# Sidewall film gained by resputtering the via floor

Ions that strike the floor of a via eject film atoms, and part of these atoms land on the sidewall. For a cylindrical via of diameter $d$ and depth $L$, the gain averaged over the whole sidewall, in atoms per area and time, is

$$\bar q = YG\,(1-F)\,\frac{d}{4L},\qquad F = 1+2a^2-2a\sqrt{1+a^2},\qquad a=\frac{L}{d}.$$

Here $G$ is the ion flux on the floor (ions per area and time), $Y$ is the sputter yield (film atoms that leave the floor per ion), and $F$ is the fraction of these atoms that leave through the via mouth. The derivation also gives the gain at each height.

## Premises and conventions

1. The via is a straight circular cylinder with a flat floor. The height $z$ is measured from the floor surface, so the mouth is at $z=L$.
2. The ions travel parallel to the axis. They strike the floor with uniform flux $G$ and do not strike the sidewall.
3. Each floor element emits $YG$ atoms per area and time, with a cosine distribution about the floor normal.
4. The emitted atoms fly in straight lines, without collisions in the gas.
5. An atom sticks where it first touches the wall. An atom that passes the mouth does not return.
6. The change of film thickness is left out of the geometry, so $d$ and $L$ stay fixed.

The word "gain" means the atoms transferred from the floor. Metal arriving from a sputter target is counted separately.

## Step 1: Normalise the emission

Let $\theta$ be the angle between the flight direction and the floor normal. A floor element $dA$ sends into the solid angle $d\Omega$ the rate

$$d\dot N=\frac{YG}{\pi}\cos\theta\,dA\,d\Omega .$$

The factor $1/\pi$ follows from the integral over the upper half space,

$$\int\cos\theta\,d\Omega=2\pi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\pi ,$$

which makes the total emission $YG$ per area and time.

## Step 2: Turn wall capture into a crossing problem

Consider the horizontal disc that fills the via at height $z$. Let $F(s)$, with $s=z/d$, be the fraction of all emitted atoms that cross this disc. The escape fraction is then $F=F(a)$.

An atom crosses the disc exactly when its straight line of flight meets it. If the line meets the disc, the whole path from the floor to that point lies inside the cylinder, because a cylinder is convex, so the wall does not intercept the atom. If the line misses the disc, the atom has met the wall below height $z$ and has stuck there.

Thus $F(s)$ is a purely geometric quantity: the fraction of cosine emission from one disc that reaches an equal, coaxial disc at distance $z$. With $b=d/2$ for the disc radius,

$$F(s)=\frac{1}{\pi b^2}\,\frac1\pi\int\!\!\int\cos\theta\,dA\,d\Omega ,$$

where the integral covers all lines that cross both discs.

## Step 3: Replace the discs by spherical caps

For a fixed direction, $\cos\theta\,dA$ is the area of $dA$ projected on a plane perpendicular to that direction. It therefore measures the cross-section of a bundle of parallel lines. This cross-section does not depend on which surface is used to cut the bundle, provided that each line cuts the surface once.

This freedom permits a convenient choice of surface. Draw the sphere that contains the rims of both discs. Its centre lies on the axis at height $z/2$, and its radius is

$$S=\sqrt{b^2+\frac{z^2}{4}} .$$

The lower cap is the part of the sphere below the floor plane. The upper cap is the part above the plane at height $z$. Both are auxiliary surfaces for counting lines, and no atom has to travel to them.

The lines that cross both discs are the lines that cross both caps, apart from lines through the rims, which have zero measure:

- A line that crosses both discs passes through the interior of the ball. Followed downwards from the floor disc, it leaves the ball below the floor plane, hence through the lower cap. Followed upwards from the other disc, it leaves through the upper cap.
- A line that joins the two caps stays inside the ball between its end points. It meets the floor plane inside the ball, and the part of that plane inside the ball is the floor disc. The same argument holds for the upper disc.

A line meets a sphere in at most two points, so each of these lines cuts each cap once. The integral of Step 2 may therefore be taken over the caps.

## Step 4: Integrate over the caps

Let $dA_1$ and $dA_2$ be elements of the lower and upper caps, joined by a chord of length $\ell$. Let $\beta_1$ and $\beta_2$ be the angles between the chord and the sphere radii at its ends. Seen from the first element, the second fills the solid angle $d\Omega=\cos\beta_2\,dA_2/\ell^2$. Hence

$$\int\!\!\int\cos\theta\,dA\,d\Omega=\int\!\!\int\frac{\cos\beta_1\cos\beta_2}{\ell^2}\,dA_1\,dA_2 .$$

The two end points and the centre of the sphere form an isosceles triangle with two sides $S$. Its base angles are equal, $\beta_1=\beta_2=\beta$, and its base is $\ell=2S\cos\beta$. The integrand becomes

$$\frac{\cos^2\beta}{4S^2\cos^2\beta}=\frac{1}{4S^2},$$

which is the same for every pair of elements. The double integral is therefore the product of the two cap areas divided by $4S^2$.

Each cap has height $h=S-z/2$ and area $2\pi Sh$. This gives

$$F(s)=\frac{1}{\pi^2b^2}\,\frac{(2\pi Sh)^2}{4S^2}=\frac{h^2}{b^2} .$$

With $b=d/2$ and $z=sd$, the ratio is $h/b=\sqrt{1+s^2}-s$, so

$$F(s)=\left(\sqrt{1+s^2}-s\right)^2=1+2s^2-2s\sqrt{1+s^2}.$$

Setting $s=a$ gives the escape fraction stated at the beginning.

Multiplying and dividing by $\left(\sqrt{1+s^2}+s\right)^2$ gives the equivalent form

$$F(s)=\frac{1}{\left(\sqrt{1+s^2}+s\right)^2}.$$

It contains no difference of nearly equal terms at large $s$. It also shows that $F(0)=1$ and that $F$ falls steadily with height.

## Step 5: Balance the atoms on a wall ring

The rate at which atoms cross the disc at height $z$ is

$$\dot N(z)=YG\,\frac{\pi d^2}{4}\,F(z/d).$$

Atoms that cross at $z$ but not at $z+dz$ have stuck to the ring between these heights. The ring has area $\pi d\,dz$. If $q(z)$ is the local gain per area and time, then

$$q(z)\,\pi d\,dz=-\frac{d\dot N}{dz}\,dz
\quad\Longrightarrow\quad
q(z)=-\frac{YG}{4}\,F'(s),$$

where the prime means the derivative with respect to $s$. One factor $d$ has cancelled because $dF/dz=F'(s)/d$.

Differentiating the squared form of $F$ gives

$$F'(s)=2\left(\sqrt{1+s^2}-s\right)\left(\frac{s}{\sqrt{1+s^2}}-1\right)=-\frac{2F(s)}{\sqrt{1+s^2}} .$$

The local gain is therefore

$$q(z)=YG\,\frac{F(s)}{2\sqrt{1+s^2}},\qquad s=\frac zd .$$

At the foot of the wall it tends to $YG/2$. It decreases with height, because its numerator falls while its denominator rises.

## Step 6: Average over the sidewall

The wall ring has the same circumference at every height, so the area average is the average over $z$:

$$\bar q=\frac1L\int_0^L q(z)\,dz=-\frac{YG\,d}{4L}\int_0^a F'(s)\,ds=\frac{YG\,d}{4L}\left[F(0)-F(a)\right].$$

Since $F(0)=1$,

$$\boxed{\;\bar q=YG\,(1-F)\,\frac{d}{4L}\;}$$

The factor $d/(4L)$ is the floor area $\pi d^2/4$ divided by the wall area $\pi dL$. The factor $1-F$ is the fraction of emitted atoms that the wall captures.

Step 6 turns the local gain into the mean gain, and the plot shows both in units of $YG$: $q$ against the height $z/d$, and $\bar q$ against the via depth $L/d$. Both start near 1/2, but the mean falls more slowly, because it retains the large contributions from the foot of the wall. At equal abscissa the lower curve gives the gain at the mouth of a via whose mean gain is on the upper curve.

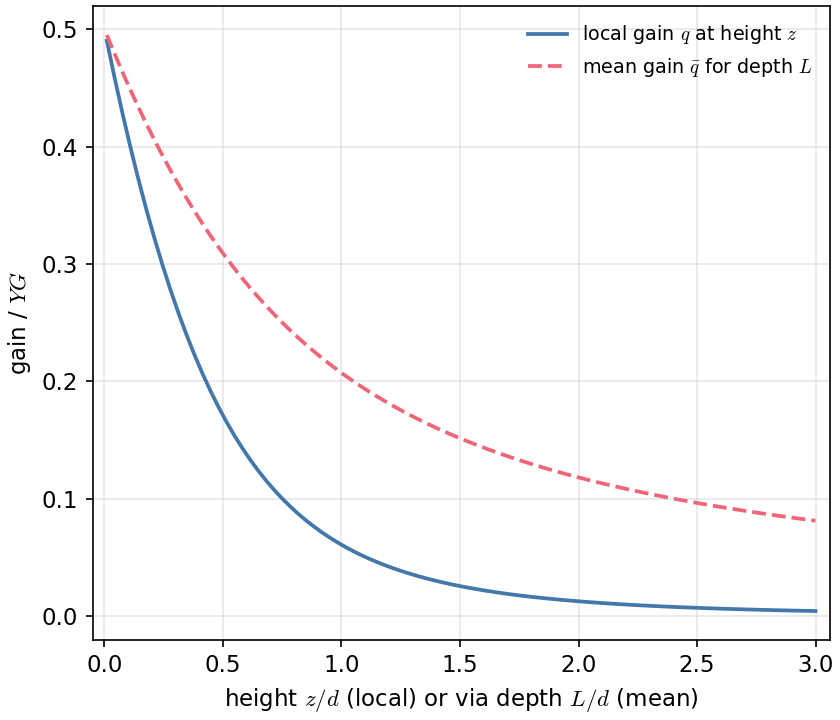

## Two independent checks

### Counting by direction

The escape fraction can also be found without the sphere. Atoms emitted at polar angle $\theta$ have moved sideways by $L\tan\theta$ when they reach the mouth plane. Those that escape started in the overlap of two circles of diameter $d$ whose centres are $L\tan\theta$ apart.

Write this displacement as $xd$, with $0\le x\le1$. The overlap consists of two equal circular segments. Each segment is a sector of half-angle $\arccos x$ minus a triangle. Relative to the floor area, the overlap is

$$O(x)=\frac2\pi\left(\arccos x-x\sqrt{1-x^2}\right).$$

The fraction of atoms emitted between $\theta$ and $\theta+d\theta$ is $2\sin\theta\cos\theta\,d\theta=d(\sin^2\theta)$. Since $\tan\theta=x/a$, it follows that $\sin^2\theta=x^2/(x^2+a^2)$, and

$$F=\int_0^1 O(x)\,\frac{2a^2x}{(x^2+a^2)^2}\,dx .$$

At $a=3$, numerical integration gives 0.026334, and the closed form gives 0.026334.

### Viewing the floor from the wall

The local gain can be found by adding the contributions of all floor elements. Let a floor element have polar coordinates $(r,\varphi)$, with $\varphi=0$ pointing towards the chosen wall element. The squared distance between them is

$$D^2=b^2+r^2-2br\cos\varphi+z^2 .$$

The flight path makes an angle with cosine $z/D$ to the floor normal and an angle with cosine $(b-r\cos\varphi)/D$ to the wall normal. Therefore

$$\frac{q(z)}{YG}=\frac1\pi\int_0^b\!\int_0^{2\pi}\frac{z\,(b-r\cos\varphi)}{D^4}\,r\,d\varphi\,dr .$$

At the height $z=d$, this double integral gives 0.060660, and the formula of Step 5 gives 0.060660.

## Consequences for the film profile

**Shallow vias.** As $a\to0$, the expansion $F=1-2a+\dots$ gives $\bar q\to YG/2$. This agrees with the local gain at the foot of the wall.

**Deep vias.** As $a\to\infty$, $4a^2F\to1$. The wall then captures a fraction that tends to 1, and $\bar q$ approaches $YG\,d/(4L)$.

**Dependence on depth.** At fixed $d$, $Y$ and $G$, a deeper via has a smaller mean gain. The local gain $q(z)$ does not depend on $L$, and extending the average to greater heights adds lower values.

**Where the atoms land.** The fraction of emitted atoms that lands below height $z$ is $1-F(s)$. To find the height that a fraction $p$ of the atoms passes, set $\sqrt{1+s^2}-s=\sqrt p$. Moving $s$ to the right and squaring gives

$$1+s^2=p+2s\sqrt p+s^2\quad\Longrightarrow\quad s=\frac{1-p}{2\sqrt p}.$$

For $p=1/2$ this is $s=1/(2\sqrt2)$. If the via is at least this deep, half of all emitted atoms land on the wall below $z=d/(2\sqrt2)$.

## From atoms to thickness

Let the floor film and the film gained by the wall have the same atomic density $n$ (atoms per volume). With constant $Y$ and $G$ during a time $t$, the floor loses the thickness

$$\Delta h_\mathrm{f}=\frac{YGt}{n},$$

as long as film remains on the floor. The mean thickness gained by the wall is

$$\Delta\bar h_\mathrm{w}=\frac{\bar q\,t}{n}=\Delta h_\mathrm{f}\,\frac{1-F}{4a}.$$

The ratio of wall gain to floor loss therefore depends on the aspect ratio alone: $Y$, $G$, $t$ and $n$ cancel. The local thickness gain follows in the same way by replacing $\bar q$ with $q(z)$.

## Numerical illustration: titanium barrier at aspect ratio 3

Take a model titanium barrier resputtered by argon ions in a via of diameter 5000 nm and depth 15000 nm. The floor film is initially 20 nm thick. The ion flux on the floor is 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$ for 120 s.

The sputter yield is assumed to be 0.5 atoms per ion, and the atomic density of both films is assumed to be 5 × 10²² $\mathrm{cm^{-3}}$. The thicknesses and atom numbers below are therefore results of the model.

**Geometry.** With $a=3$, the escape fraction is $F=$ 0.02633. The wall captures 97.4 percent of the emitted atoms. The ratio of mean wall gain to floor loss is $(1-F)/(4a)=$ 0.0811.

**Rate.** The floor emits 5.00 × 10¹⁴ atoms $\mathrm{cm^{-2}\,s^{-1}}$. The mean wall gain is 4.06 × 10¹³ atoms $\mathrm{cm^{-2}\,s^{-1}}$.

**Thickness.** The floor loses 12.0 nm, which is less than its initial thickness, so the emission lasts for the whole step. The wall changes as follows:

| Position on the wall | Thickness gained (nm) |
|---|---|
| Foot, $z\to0$ | 6.00 |
| Mean over the wall | 0.974 |
| Mouth, $z=L$ | 0.0500 |

Half of the emitted atoms land below a height of 1768 nm.

**Atom balance.** The floor emits 1.178 × 10¹⁰ atoms in total. The wall receives 1.147 × 10¹⁰ of them, and 3.102 × 10⁸ leave through the mouth. The last two numbers add up to the first, apart from rounding.